Diffraction measures stress through the spacing of lattice planes, and a spacing becomes a strain only by comparison with an unstressed reference. The harm done by an imperfect reference depends on the reflection and on the tilt $\psi$ between the measuring direction and the film normal. The example is a calculated polycrystalline GaAs film under equal in-plane tension in all directions, with randomly oriented grains, rough elastic constants and the same stress assumed in every grain (the Reuss model).

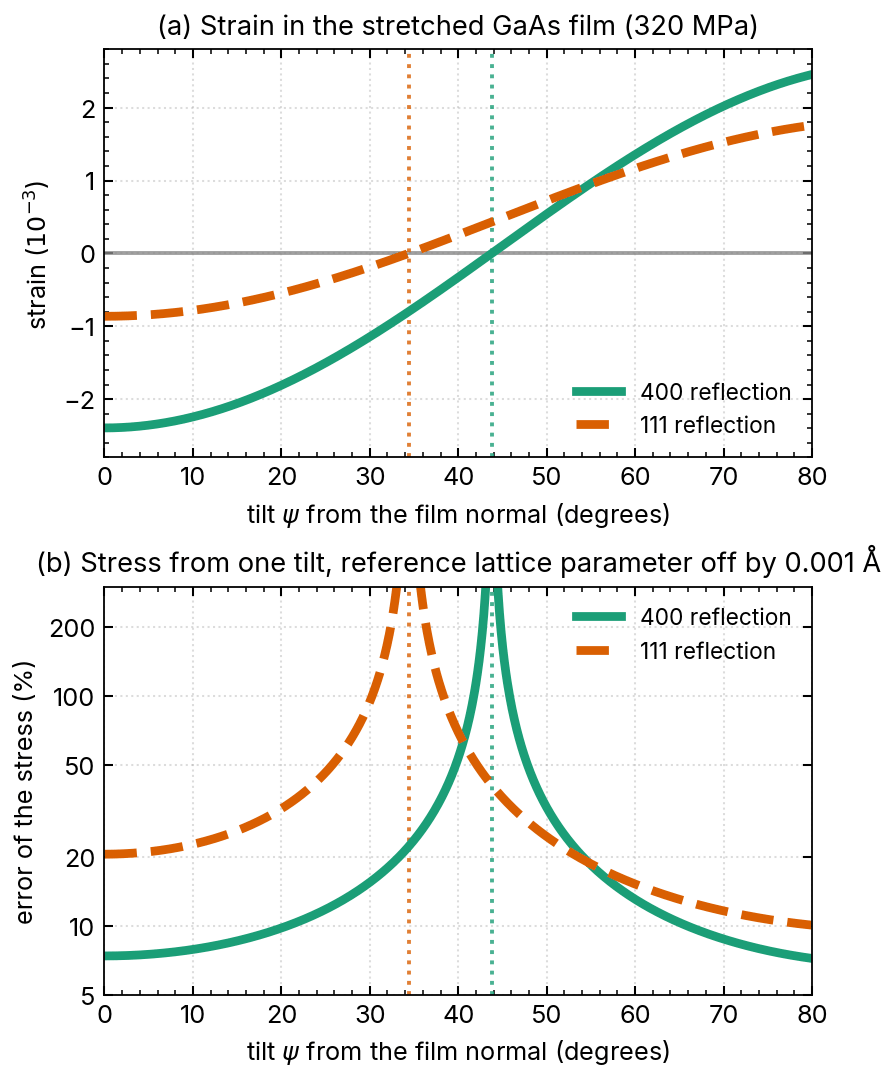

**One tilt, 400 reflection.** This is the better single measurement close to the film normal, where the solid curve in panel (a) lies far below zero. A reference error of 0.001 Å in 5.65 Å shifts every strain by about $0.18\times10^{-3}$. Against the strain at $\psi=0$ this is an error of about 7.4%, or 24 MPa. In a film with half the stress, the 24 MPa would remain and the percentage would double. The 400 reflection is also the better choice at steep tilts, beyond the point where the curves in panel (a) cross.

**One tilt, 111 reflection.** Between the two crossings in panel (b), the dashed curve is the lower one. The 400 strain passes through zero inside this window, while the 111 strain has already become positive. The two crossings have different origins. At the right-hand one, the strains themselves are equal. At the left-hand one, they are equal in size but opposite in sign, as panel (a) shows at the same tilt. A reference that is too small therefore makes the 111 stress too high and the 400 stress too low by the same amount, and the mean of the two stresses is free of the error.

**Two tilts, one reflection.** When the reference is poorly known and the specimen can be tilted, a strain difference is best, because the common shift cancels almost completely. The strain is linear in $\sin^2\psi$. For 400, the rise of the solid curve between 0° and 60°, divided by $\sin^2 60^\circ=0.75$, gives a slope of about $5.0\times10^{-3}$. Division by the elastic constant of this reflection, 15.6 TPa⁻¹, returns the film stress of 320 MPa.

This method removes the reference error but not the dependence on the elastic model. If all grains shared the same strain instead of the same stress, the 400 constant would be about a third smaller, and 400 and 111 would respond alike.

The dotted lines mark tilts that are useless for finding the stress from one strain, yet suited to finding the reference itself. There the stressed film has its unstressed plane spacing, whatever the size of the tension, provided that the elastic model holds.